\section*{Excess noise of a two-step avalanche diode}

\textbf{Lecturer:} Here is the problem. A germanium layer lies on a silicon layer. Electrons enter the germanium at $x=0$, drift towards $+x$, cross the interface at $x=w_1$ and leave the silicon at $x=W=w_1+w_2$. Holes drift towards $-x$. Find the mean gain and the excess noise factor for electron injection at $x=0$.

The data are:
\begin{itemize}
\item Thicknesses: $w_1=1000\ \mathrm{nm}$ of germanium, $w_2=200\ \mathrm{nm}$ of silicon.
\item Field magnitude in the germanium: $E_1=10^{5}\ \mathrm{V/cm}$.
\item A plane sheet of ionised acceptors at the interface, of density $N_s=2 \times 10^{12}\ \mathrm{cm^{-2}}$. There is no other charge inside the diode.
\item Static dielectric constants at 300 K: $\varepsilon_1=16.2$ for Ge and $\varepsilon_2=11.7$ for Si (compiled values, Ioffe Institute).
\item Assumed ionisation coefficients, per unit path: $a_i=A\,e^{-G_i/E_i}$ for electrons and $b_i=k_ia_i$ for holes. The assumed parameters are $A=10^{6}\ \mathrm{cm^{-1}}$, $G_1=7 \times 10^{5}\ \mathrm{V/cm}$, $G_2=1.3 \times 10^{6}\ \mathrm{V/cm}$, $k_1=2$ and $k_2=0.1$.
\end{itemize}

Ionisation depends on the local field alone, carriers ionise independently, none are lost, and the avalanche leaves the field unchanged.

\textbf{Student:} Can't I put $k_2$ into McIntyre's formula and go home?

\textbf{Lecturer:} That formula needs one ratio $b/a$ throughout. You have two. Let us derive a result for any $a(x)$ and $b(x)$, then return to yours.

Let $N(x)$ be the final number of pairs descended from a pair created at $x$, including that pair. Write $M(x)=\langle N(x)\rangle$ and $S(x)=\langle N(x)^2\rangle$. The excess noise factor is $F=S(0)/M(0)^2$. The electron travels from $x$ to $W$, the hole from $x$ to $0$, so
\begin{equation}
M(x)=1+\int_0^x bM\,dx'+\int_x^W aM\,dx'.
\end{equation}
Differentiation gives
\begin{equation}
\frac{dM}{dx}=-(a-b)M .
\end{equation}

\textbf{Student:} That is the mean. Noise needs the variance, and the descendants have descendants of their own.

\textbf{Lecturer:} They are already inside $N(x')$. The first pair's own ionisations form a Poisson process along its two paths, and each one adds an independent number $N(x')$. By Campbell's theorem, the variance of such a sum is the integral of the rate times the mean square of each contribution. Adding $M^2$ to the variance gives
\begin{equation}
S(x)=M(x)^2+\int_0^x bS\,dx'+\int_x^W aS\,dx'.
\end{equation}

\textbf{Student:} Who says $S$ is finite?

\textbf{Lecturer:} A finite, positive $M$ does. Call the integral operator in both equations $K$, so $M=1+KM$. Since $K$ preserves positivity, $M\ge1$. With $M_{\max}$ the largest value of $M$,
\begin{equation}
KM=M-1\le\left(1-\frac{1}{M_{\max}}\right)M .
\end{equation}
Repeated application of $K$ therefore shrinks $M$ at least geometrically. The sum over generations converges, and the equation for $S$ has one bounded solution.

Now differentiate that equation and use $b-a=M'/M$:
\begin{equation}
S'=2MM'+\frac{M'}{M}S .
\end{equation}
Put $S=Mu$. Then $u'=2M'$, so
\begin{equation}
S(x)=2M(x)^2+C\,M(x),
\end{equation}
with a constant $C$.

\textbf{Student:} Across the interface, $a$ and $b$ jump. Why doesn't $C$ jump too?

\textbf{Lecturer:} $M$ and $S$ are integrals of bounded functions plus continuous terms, so both are continuous. Hence $C=S/M-2M$ has the same value on both sides.

To find it, set $x=W$ and use $\int_0^W bM\,dx=M(W)-1$:
\begin{equation}
2M(W)^2+CM(W)=M(W)^2+2\int_0^W bM^2dx+C\,[M(W)-1].
\end{equation}
The terms $CM(W)$ cancel, leaving
\begin{equation}
C=2\int_0^W bM^2dx-M(W)^2 .
\end{equation}
Division of $S(0)$ by $M(0)^2$ gives
\begin{equation}
F=2+\frac{2\int_0^W b(x)M(x)^2dx-M(W)^2}{M(0)} .
\end{equation}

\textbf{Student:} Fine. Numbers, then. Is the field in silicon just $\varepsilon_1E_1/\varepsilon_2$?

\textbf{Lecturer:} You forgot the acceptors. The field points towards $-x$, and the sheet charge is $-qN_s$. Gauss's law for the magnitudes reads $\varepsilon_0(\varepsilon_2E_2-\varepsilon_1E_1)=qN_s$, hence
\begin{equation}
E_2=\frac{\varepsilon_1E_1+qN_s/\varepsilon_0}{\varepsilon_2}
=4.48 \times 10^{5}\ \mathrm{V/cm}.
\end{equation}
The assumed ionisation law then gives
\begin{align}
a_1&=912\ \mathrm{cm^{-1}}, & b_1&=1820\ \mathrm{cm^{-1}},\\
a_2&=5.48 \times 10^{4}\ \mathrm{cm^{-1}}, & b_2&=5480\ \mathrm{cm^{-1}}.
\end{align}

Within each layer $M$ is exponential. Define $r_i=\exp[-(a_i-b_i)w_i]$. The exponent is an inverse length times a length, so $r_i$ is a pure number:
\begin{equation}
r_1=1.10,\qquad r_2=0.373.
\end{equation}
The gains at the interface and the far end are $M(w_1)=M(0)r_1$ and $M(W)=M(0)r_1r_2$. Inserting the profile into $M(0)=1+\int_0^W aM\,dx$ gives
\begin{equation}
\frac{1}{M(0)}=1-\frac{a_1(1-r_1)}{a_1-b_1}
-r_1\frac{a_2(1-r_2)}{a_2-b_2}.
\end{equation}
The two subtracted terms are $0.0955$ and $0.764$. Their sum is below 1, so $M$ is finite and positive:
\begin{equation}
M(0)=7.10,\quad M(w_1)=7.78,\quad M(W)=2.90.
\end{equation}

\textbf{Student:} So a pair born at the interface has a larger mean gain than one born at $x=0$?

\textbf{Lecturer:} Yes. In this model $b_1>a_1$, so $M$ rises through the germanium. Its hole can ionise all the way back to $x=0$.

Now the hole integral. From $M'=-(a_i-b_i)M$, the integral of $M^2$ over a layer is the drop in $M^2$ divided by $2(a_i-b_i)$. Therefore
\begin{align}
H_1&=\int_0^{w_1}b_1M^2dx
=\frac{b_1[M(0)^2-M(w_1)^2]}{2(a_1-b_1)}=10.1,\\
H_2&=\int_{w_1}^{W}b_2M^2dx
=\frac{b_2[M(w_1)^2-M(W)^2]}{2(a_2-b_2)}=2.89.
\end{align}
Each is an inverse length times a length, hence dimensionless. The result is
\begin{equation}
F=2+\frac{2(H_1+H_2)-M(W)^2}{M(0)}=4.47.
\end{equation}

\textbf{Student:} And how wrong was my shortcut?

\textbf{Lecturer:} Let us derive it from the general result. Suppose $b=ka$ everywhere, with $k\ne1$. Then $bM^2dx=-kM\,dM/(1-k)$, and the mean equations give $M(W)=1-k+kM(0)$. Substitution yields
\begin{equation}
F_k=kM(0)+(1-k)\left[2-\frac{1}{M(0)}\right].
\end{equation}
With $k=k_2$ and the same $M(0)$, this is $2.38$, below the two-layer value of $4.47$.

Substituting $k=k_2$ and the same $M(0)$ into $F_k$ can be repeated for other germanium thicknesses $w_1$, and the plot compares the outcome with the two-layer $F$, holding $w_2=200\ \mathrm{nm}$, $E_1=10^{5}\ \mathrm{V/cm}$, $N_s=2 \times 10^{12}\ \mathrm{cm^{-2}}$ and the ionisation parameters fixed. The curves meet at $w_1=0$, where only silicon is left, and your shortcut falls further below the two-layer result as the germanium thickens.

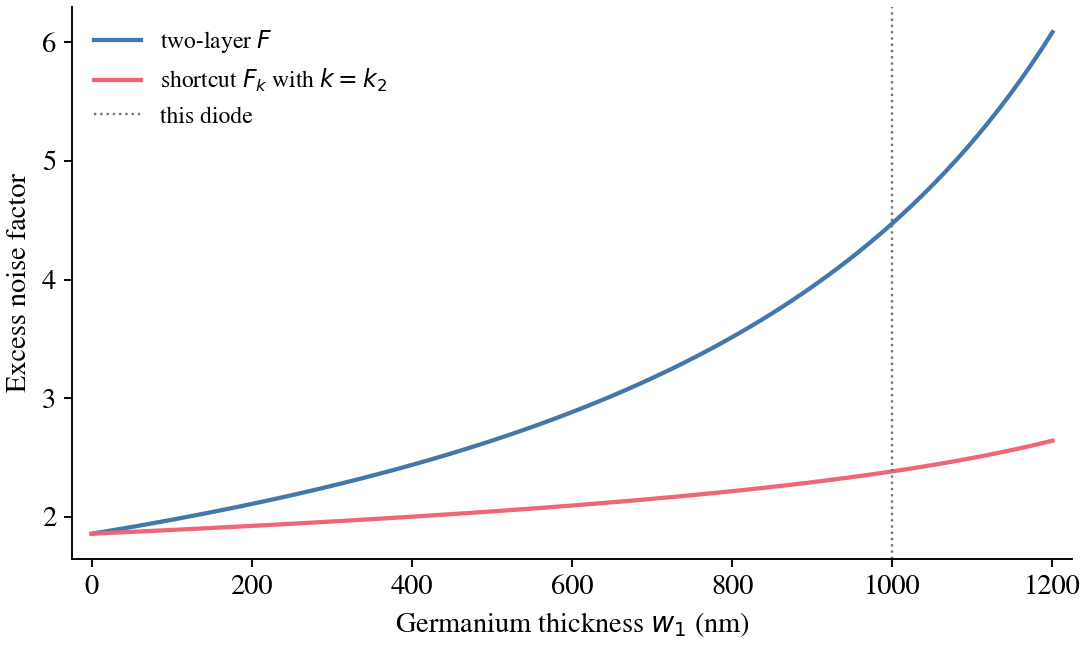

\textbf{Student:} But the electrons ionise far more readily in the silicon!

\textbf{Lecturer:} They do, since $a_2w_2=1.10$ against $a_1w_1=0.0912$. The holes born there must still cross the germanium, where $b_1w_1=0.182$ against $b_2w_2=0.110$. The germanium supplies $77.7\%$ of the hole integral $H_1+H_2$. For this model diode the answer is $M(0)=7.10$ and $F=4.47$.